# Confidence limits from empty pulses

**Problem.** A microelectrode receives $N$ identical, independent potential pulses, and $k$ of them produce no nucleus. For a steady nucleation rate $J$ per unit area, electrode area $A$ and pulse length $t$, a pulse stays empty with probability $e^{-m}$, where $m=JAt$. The sheet shows exact binomial tail sums for two illustrative outcomes with the same empty fraction.

(a) Find the 95% interval for $m$ from 200 pulses.
(b) Roughly how many pulses would give 99.8% confidence at the same interval width?

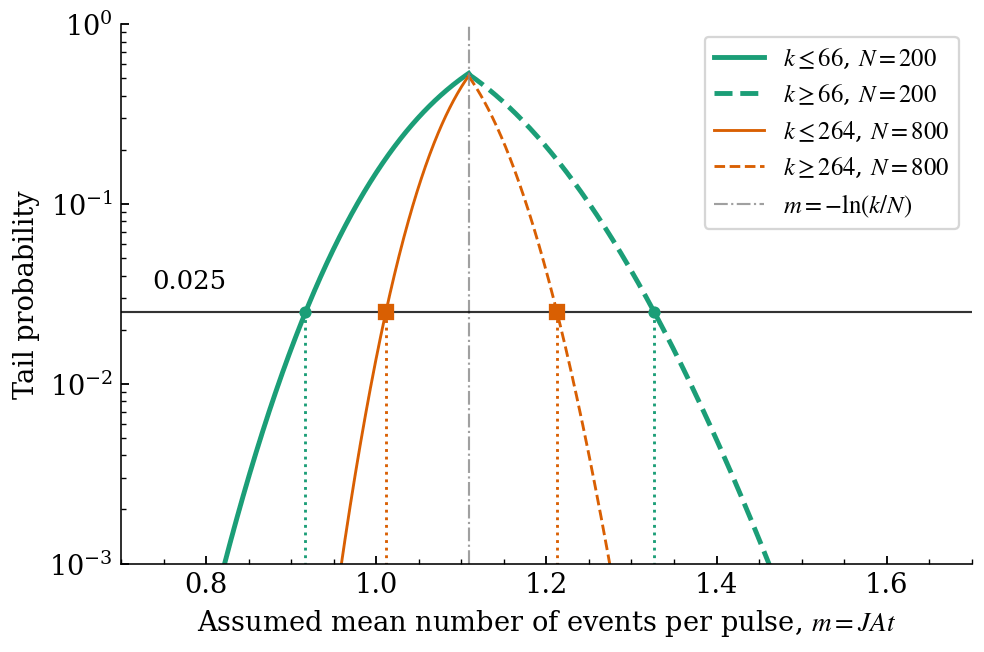

**Solution.**

**(a)** Try each value of $m$ and ask whether the observed count would be too extreme. A small $m$ predicts many empty pulses, so it is rejected when "66 or fewer" becomes improbable. The solid teal curve therefore sets the lower limit, and the dashed one sets the upper. Allowing 0.025 in each tail puts the limits at the teal circles; read them off the $m$ axis. They are about 0.41 apart.

The upper arm, measured from the grey line, is the longer one. A larger $m$ leaves fewer empty pulses, and the relative scatter of a smaller count is greater, which widens the scatter of $-\ln(k/N)$.

**(b)** The tail level is the first setting. For 99.8% confidence it drops to 0.001 per side, which is the bottom edge of the plot. There the teal curves are about 0.64 apart, so the interval has widened by $0.64/0.41\approx1.56$.

The number of pulses is the second setting. Compare the spacing of the orange squares with that of the teal circles: four times the pulses halves the width, as expected for $N^{-1/2}$ scaling. Cancelling the widening therefore takes

$$N\approx200\times1.56^2\approx490$$

pulses, if the empty fraction stays the same.

**Check.** By this estimate, 800 pulses are more than enough. Follow the orange curves down to the bottom edge: both end between the teal dotted lines, so the 99.8% interval from 800 pulses fits inside the 95% interval from 200.